**The result under comment.** A deep-trench embedded DRAM cell of $C_s=$ 18 fF, charged to $V_c$, is joined to a floating bitline of $C_b=$ 5 fF, precharged to $V_{pre}$. The signal $\Delta V$ is the final bitline voltage $V_f$ minus $V_{pre}$:

$$\Delta V=(V_c-V_{pre})\,T,\qquad T=\frac{C_s}{C_s+C_b}.$$

With stored levels $0$ and $V_{DD}=$ 1.0 V and $V_{pre}=V_{DD}/2$, this is $\pm(V_{DD}/2)/(1+C_b/C_s)$, plus for a stored 1.

**At "floating": what is conserved?** Take both capacitances as constant, the cell plate as fixed at $V_P$, and the bitline's counter electrode as grounded. Leakage and wordline coupling are set to zero. The charge on the two joined nodes is then the same before and after:

$$C_s(V_c-V_P)+C_bV_{pre}=C_s(V_f-V_P)+C_bV_f.$$

$V_P$ cancels, and subtracting $(C_s+C_b)V_{pre}$ from both sides gives the result.

**At "joined": where is the transistor?** Let it conduct with constant resistance $R$ until the voltages are equal. With $u=V_c-V_{pre}$, the current into the bitline is

$$I=\frac{u}{R}\,e^{-t/\tau},\qquad \tau=R\,\frac{C_sC_b}{C_s+C_b}.$$

Its time integral divided by $C_b$ is $uT$, without $R$. The heat $\int_0^\infty RI^2\,dt=\tfrac12u^2C_sC_b/(C_s+C_b)$ is also free of $R$. Equating the stored energies before and after would omit this heat.

**Question.** One condition is changed at a time. How does the signal respond if

- (a) $C_b$ is doubled;
- (b) $C_s$ is halved;
- (c) $V_{DD}$ falls by 0.1 V, with the stored 1 and the half-supply precharge following;
- (d) only the stored 1 falls by 0.1 V;
- (e) only $V_{pre}$ falls by 0.1 V?

**First by reasoning.**

(a, b) At fixed voltages only $r=C_b/C_s$ matters. Both changes double $r$, so they weaken the signal equally. The factor $(1+r)/(1+2r)$ exceeds one half, so less than half the signal is lost.

(c, d) In (d) the difference $V_c-V_{pre}$ of a stored 1 shrinks by the full step. In (c) the precharge follows by half a step, so the difference shrinks by half a step. The 1 signal therefore loses twice as much in (d) as in (c). The 0 signal weakens in (c) and stays unchanged in (d).

(e) Both differences $V_c-V_{pre}$ rise by the full step. The 1 signal grows, the 0 signal weakens by the same amount, and their separation $V_{DD}T$ stays fixed.

**Then by calculation.** Here $T=$ 0.783. All entries are in mV; the last column is the change of the 1 signal.

| Case | Stored 1 | Stored 0 | Change for 1 |
|---|---:|---:|---:|
| Original | 391 | −391 | 0 |
| (a) $C_b$ doubled | 321 | −321 | −69.9 |
| (b) $C_s$ halved | 321 | −321 | −69.9 |
| (c) Supply lowered | 352 | −352 | −39.1 |
| (d) Stored 1 lowered | 313 | −391 | −78.3 |
| (e) Precharge lowered | 470 | −313 | 78.3 |

**At "doubled": why is the loss so small?** The relative loss in (a) and (b) is $r/(1+2r)$, here 17.9 %. The original bitline contributes less capacitance than the cell, so doubling it enlarges the sum $C_s+C_b$ by the fraction $1-T$, here 21.7 %.

Doubling $C_b$ along the upper curve and dropping to the lower curve at the original $C_b$ lead to the same signal, marked by the horizontal line. The curves show the signal of a stored 1 against $C_b$ for $C_s=$ 18 fF and for half that value, with $V_{DD}=$ 1.0 V and $V_{pre}=V_{DD}/2$ held fixed.

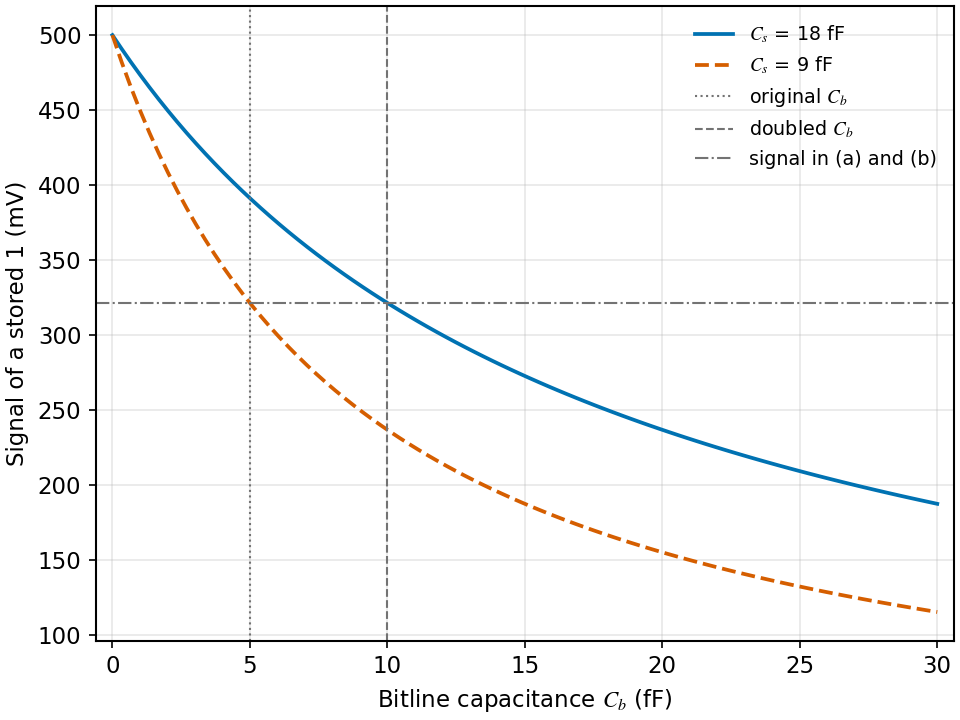

